# Direct and converse flexoelectric equations from the Lifshitz invariant

A strain gradient polarises a centrosymmetric dielectric, and a polarisation gradient contributes to its stress. Both effects follow from one coupling term in the energy:

$$P=\chi E+\mu u',\qquad s=cu+fP',\qquad \mu=\chi f .$$

This page derives the two equations, finds the surface conditions that go with them, and applies the result to a compositionally graded oxide film.

## 1. Premises and conventions

The film fills $0\le z\le t$, with $z$ pointing from the substrate to the top surface. All fields depend on $z$ alone, and a prime means $d/dz$. For any quantity $Q$ we write $[Q]=Q(t)-Q(0)$.

- $P$ is the polarisation along $z$, and $E$ is the macroscopic electric field along $z$.
- $u$ is the elastic in-plane strain, equal in both in-plane directions and measured from the local stress-free lattice. Tension is positive.
- $s$ is the stress conjugate to $u$, so that the work per volume is $s\,\delta u$. Two equal in-plane strains share this work, so $s$ is twice the in-plane stress.
- $\chi$ is the susceptibility in F/m, defined by $P=\chi E$ at zero strain gradient. It contains the factor $\varepsilon_0$.
- $c>0$ is the stiffness conjugate to $u$, and $f$ is the flexocoupling coefficient in volts.

The material is centrosymmetric, its response is linear, and $\chi$, $c$ and $f$ do not depend on $z$. Composition enters through the stress-free lattice parameter, and hence through $u$. The model energy depends on $P$, $u$ and their first derivatives.

## 2. Which coupling terms are allowed

We look for terms that are bilinear in $P$ and $u$ and contain at most one derivative. Inversion changes the sign of $P$ and of $d/dz$, and leaves $u$ unchanged. The product $Pu$ therefore changes sign and is forbidden in the bulk energy. The products $Pu'$ and $uP'$ each contain two sign changes and are allowed.

The general coupling is thus $A\,Pu'+B\,uP'$ with two constants. It can be split into an antisymmetric part and a total derivative:

$$A\,Pu'+B\,uP'=\frac{A-B}{2}\,(Pu'-uP')+\frac{A+B}{2}\,(Pu)' .$$

To check this, collect the factor of $Pu'$ on the right, which is $(A-B)/2+(A+B)/2=A$. The factor of $uP'$ is $-(A-B)/2+(A+B)/2=B$.

The antisymmetric combination $Pu'-uP'$ is the Lifshitz invariant. The other part integrates to $\frac{A+B}{2}[Pu]$, which depends on surface values. We name the two constants by $A-B=-f$ and $A+B=-b$, so that the coupling reads

$$w=-\frac f2\,(Pu'-uP')-\frac b2\,(Pu)' .$$

Two choices of $b$ will be compared:

- $b=0$ gives the pure Lifshitz form $-\frac f2(Pu'-uP')$.
- $b=f$ gives $-fPu'$, because the two $uP'$ terms cancel.

## 3. The energy and its first variation

The energy per film area is

$$\mathcal F=\int_0^t\left[\frac{P^2}{2\chi}+\frac{\kappa}{2}P'^2+\frac c2u^2+w-PE\right]dz .$$

The term with $\kappa\ge0$ is a polarisation-gradient energy. It will be needed for the surface conditions, and setting $\kappa=0$ recovers the density without it. The field energy $-\varepsilon_0E^2/2$ contains neither $P$ nor $u$. It is left out because $P$ and $u$ are varied at fixed $E(z)$.

### Varying the polarisation

Replace $P$ by $P+\delta P$ and keep terms of first order:

$$\delta\mathcal F=\int_0^t\left\{\left[\frac P\chi-\frac{f+b}{2}u'-E\right]\delta P+\left[\kappa P'+\frac{f-b}{2}u\right]\delta P'\right\}dz .$$

The first bracket collects the derivative of the density with respect to $P$, and the second the derivative with respect to $P'$. Integrating the second part by parts gives

$$\int_0^t\left[\kappa P'+\frac{f-b}{2}u\right]\delta P'\,dz=\left[\left(\kappa P'+\frac{f-b}{2}u\right)\delta P\right]-\int_0^t\left(\kappa P''+\frac{f-b}{2}u'\right)\delta P\,dz .$$

The two contributions to the $u'$ term add up to $-\frac{f+b}{2}-\frac{f-b}{2}=-f$. The constant $b$ drops out of the volume integral:

$$\delta\mathcal F=\int_0^t\left(\frac P\chi-\kappa P''-fu'-E\right)\delta P\,dz+\left[\left(\kappa P'+\frac{f-b}{2}u\right)\delta P\right].$$

### Varying the strain

Replace $u$ by $u+\delta u$ in the same way. The derivative of the density with respect to $u$ is $cu+\frac{f-b}{2}P'$. The derivative with respect to $u'$ is $-\frac{f+b}{2}P$. Integration by parts turns the latter into $+\frac{f+b}{2}P'$ in the volume and a surface term:

$$\delta\mathcal F=\int_0^t\left(cu+fP'\right)\delta u\,dz-\left[\frac{f+b}{2}P\,\delta u\right].$$

Again $b$ has disappeared from the volume integral, since $\frac{f-b}{2}+\frac{f+b}{2}=f$.

## 4. The bulk equations

In equilibrium, $\delta\mathcal F=0$ for every $\delta P$. Choose first those $\delta P$ that vanish at both surfaces. The bracket in the volume integral must then vanish at each interior point:

$$\frac P\chi-\kappa P''-fu'=E .$$

With $\kappa=0$, multiplication by $\chi$ gives the **direct flexoelectric equation**

$$P=\chi E+\mu u',\qquad \mu=\chi f .$$

For the strain, equilibrium means that $\delta\mathcal F$ equals the work of the loads that hold $u$ in place. With $\delta u=0$ at the surfaces this work is $\int s\,\delta u\,dz$. Comparison with the volume integral gives the **converse flexoelectric equation**

$$s=cu+fP' .$$

The opposite signs of $f$ in $E=P/\chi-fu'$ and $s=cu+fP'$ come from the integration by parts, which moves one derivative from $u$ to $P$.

The converse equation can also be written with the field. Differentiating the direct equation gives $P'=\chi E'+\mu u''$, and insertion yields

$$s=cu+\mu E'+\mu f\,u'' .$$

The coefficient $\mu$ that links polarisation to strain gradient thus also links stress to field gradient.

### Why uniform $f$ is a premise

In a graded film $f$ could vary with composition. Repeat the variation with $f(z)$ and $\kappa=0$. The pure Lifshitz form gives

$$P=\chi E+\chi fu'+\tfrac12\chi f'u,\qquad s=cu+fP'+\tfrac12f'P,$$

because the derivative from the integration by parts now also acts on $f$. The form $-fPu'$ gives instead

$$P=\chi E+\chi fu',\qquad s=cu+fP'+f'P .$$

The two forms now differ in the bulk. Their difference, $\frac f2(Pu)'$, equals $\left(\frac f2Pu\right)'-\frac{f'}{2}Pu$, and the last term is a volume energy. It is allowed because the grading itself breaks inversion symmetry. For uniform $f$ this term is zero, and from here on $f$ is uniform again.

## 5. The surface conditions

Once the bulk equation holds, the surface part of $\delta\mathcal F$ remains. If $P$ is free at the surfaces, $\delta P(0)$ and $\delta P(t)$ are arbitrary and independent. Their factors must vanish, which gives the natural boundary condition

$$\kappa P'=-\frac{f-b}{2}\,u\qquad\text{at }z=0\text{ and }z=t .$$

The two forms of the coupling give different results:

| Coupling | $b$ | Condition on free $P$ |
|---|---|---|
| $-\frac f2(Pu'-uP')$ | $0$ | $\kappa P'=-\frac f2u$ |
| $-fPu'$ | $f$ | $\kappa P'=0$ |

For $b=f$ the condition is satisfied identically when $\kappa=0$. For $b=0$ and $\kappa=0$ it would demand $fu=0$ at the surfaces. A strained surface with free $P$ then has no stationary state, which is why $\kappa>0$ is used for the Lifshitz form.

The strain variation also leaves a surface term. It equals the work $[m\,\delta u]$ of a surface load $m$ conjugate to $u$, so $m=-\frac{f+b}{2}P$. In a coherent film the substrate prescribes $u(z)$. The constraint then supplies both $s$ and $m$, and no further condition on $P$ arises.

## 6. What the electrodes register

Now put the film between two electrodes. There is no free charge inside the film, so by Gauss's law $D=\varepsilon_0E+P$ does not depend on $z$. The bottom electrode carries the charge $D$ per area.

Integrate the bulk equation across the film, with $\Delta u=u(t)-u(0)$:

$$\frac1\chi\int_0^tP\,dz-\kappa[P']-f\,\Delta u=\int_0^tE\,dz .$$

The natural boundary condition gives $\kappa[P']=-\frac{f-b}{2}\Delta u$. Inserting this, we find

$$\frac1\chi\int_0^tP\,dz=\int_0^tE\,dz+\frac{f+b}{2}\,\Delta u .$$

The constant $\kappa$ has dropped out, and so has the shape of the strain profile.

**Short circuit.** Both electrodes have the same potential, so $\int E\,dz=0$. Integrating $D=\varepsilon_0E+P$ gives $Dt=\int P\,dz$, and therefore

$$D_{\rm sc}=\frac{\chi(f+b)}{2}\,\frac{\Delta u}{t}.$$

**Open circuit.** The electrodes carry no charge, so $D=0$. Let $V$ be the potential of the top electrode minus that of the bottom one, so $\int E\,dz=-V$. Then $\int P\,dz=\varepsilon_0V$, and the integrated equation becomes $\varepsilon_0V/\chi=-V+\frac{f+b}{2}\Delta u$. Solving for $V$,

$$V_{\rm oc}=\frac{\chi}{\varepsilon_0+\chi}\,\frac{f+b}{2}\,\Delta u .$$

For $b=f$ the short-circuit charge is $\mu\,\Delta u/t$. For $b=0$ it is half as large, although both cases obey the same bulk equations.

### Where the factor of two comes from

A linear strain profile $u=u_0+Gz$ shows how this is possible. Take a short-circuited film with $\kappa>0$ and insert $E=(D-P)/\varepsilon_0$ into the bulk equation:

$$-\kappa P''+\left(\frac1\chi+\frac1{\varepsilon_0}\right)P=fG+\frac D{\varepsilon_0}.$$

With $k^2=\left(1/\chi+1/\varepsilon_0\right)/\kappa$, the solution is a constant plus hyperbolic functions of $kz$. The two natural boundary conditions fix their amplitudes:

$$P(z)=P_{\rm i}+\frac{f-b}{2\kappa k\sinh kt}\Big[u(0)\cosh k(t-z)-u(t)\cosh kz\Big],$$

$$P_{\rm i}=\frac{fG+D/\varepsilon_0}{1/\chi+1/\varepsilon_0}.$$

At $z=0$ the derivative of the second cosine term vanishes, and the first one gives $\kappa P'=-\frac{f-b}{2}u(0)$. At $z=t$ the roles are exchanged.

The constant part obeys the direct equation $P_{\rm i}=\chi E_{\rm i}+\mu G$ with $E_{\rm i}=(D-P_{\rm i})/\varepsilon_0$. Inserting $D=D_{\rm sc}=\chi(f+b)G/2$ gives

$$E_{\rm i}=-\frac{\chi}{\varepsilon_0+\chi}\,\frac{f-b}{2}\,G .$$

For $b=f$ the hyperbolic terms and this field both vanish, and $P=\mu G$ throughout. For $b=0$ the hyperbolic terms produce a potential difference. The zero total voltage then requires a compensating field $E_{\rm i}$, and this field and the hyperbolic terms together lower the mean polarisation to $\mu G/2$.

For $b=0$ the polarisation is close to half of $\mu G$ through most of the film and falls further near the strained top surface, while for $b=f$ it equals $\mu G$ everywhere. The plot shows $P/(\mu G)$ in short circuit for a film unstrained at the bottom, $u(0)=0$, with an assumed ratio $\chi/\varepsilon_0$ of 29 and assumed values of $kt$ of 5 and 20. The larger $kt$ makes the surface drop deeper and narrower, and the mean stays at $\mu G/2$.

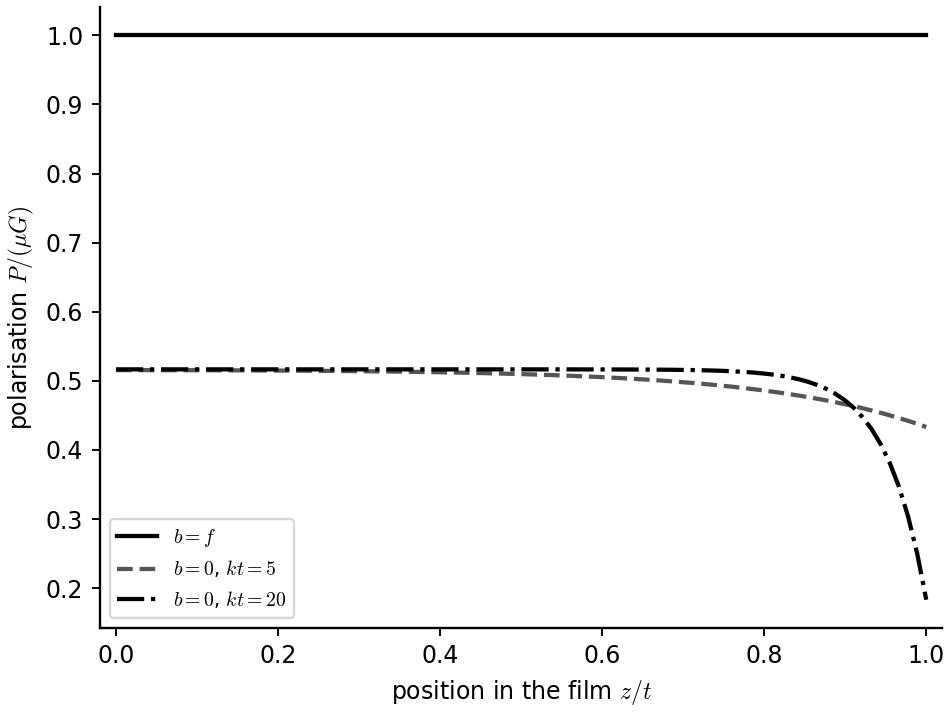

## 7. Numerical illustration: a graded oxide film

Consider a model capacitor oxide, grown coherently on its bottom electrode. Its composition is graded so that the stress-free lattice parameter rises linearly from $a_s$ to $a_t$:

$$a(z)=a_s+gz,\qquad g=\frac{a_t-a_s}{t}.$$

The electrode has the in-plane lattice parameter $a_s$ and imposes it on the whole film. The elastic strain and its derivatives are then

$$u=\frac{a_s}{a}-1,\qquad u'=-\frac{a_sg}{a^2},\qquad u''=\frac{2a_sg^2}{a^3}.$$

All parameters are assumed values of the model:

| Assumed parameter | Value |
|---|---|
| film thickness $t$ | 20 nm |
| lattice parameter $a_s$ (electrode, film bottom) | 0.500 nm |
| lattice parameter $a_t$ (film top) | 0.505 nm |
| relative permittivity $\varepsilon_r$ | 30 |
| flexocoupling coefficient $f$ | 3 V |
| stiffness $c$ | 300 GPa |

**Coefficients.** The susceptibility is $\chi=(\varepsilon_r-1)\varepsilon_0$, which gives 2.57 × 10⁻¹⁰ F/m. The flexoelectric coefficient $\mu=\chi f$ is 7.70 × 10⁻¹⁰ C/m.

**Strain.** The film is unstrained at the bottom. At the top its strain is $\Delta u=a_s/a_t-1$, or −0.990 %. The negative sign means compression.

**Direct effect with $b=f$ and $\kappa=0$.** The short-circuit charge density $D_{\rm sc}=\mu\,\Delta u/t$ is −3.81 × 10⁻⁴ C/m². The open-circuit voltage $V_{\rm oc}=\mu\,\Delta u/(\varepsilon_0+\chi)$ is −28.7 mV.

To find the local polarisation in short circuit, combine $D_{\rm sc}=\varepsilon_0E+P$ with the direct equation:

$$E=\frac{D_{\rm sc}-\mu u'}{\varepsilon_0+\chi},\qquad P=\chi E+\mu u' .$$

At mid-thickness the strain gradient is −4.95 × 10⁵ m⁻¹, and the polarisation is −3.81 × 10⁻⁴ C/m². It points towards the substrate.

**Converse effect.** Since $D_{\rm sc}$ is constant, $E'=-\mu u''/(\varepsilon_0+\chi)$. Inserting this into $P'=\chi E'+\mu u''$ gives

$$fP'=\frac{\varepsilon_0}{\varepsilon_0+\chi}\,\mu f\,u'' .$$

At mid-thickness this flexoelectric part of $s$ is 37.9 Pa, while the elastic part $cu$ is −1.49 GPa. At this depth the flexoelectric part is less than a millionth of the elastic part in magnitude.

**The pure Lifshitz form.** With $b=0$, $\kappa>0$ and free $P$ at both surfaces, the charge density becomes −1.91 × 10⁻⁴ C/m² and the open-circuit voltage −14.4 mV. The bulk coefficient $f$ is the same in both cases. A charge or voltage reading on this film therefore determines $f+b$, and $f$ follows from it once the surface constant $b$ is specified.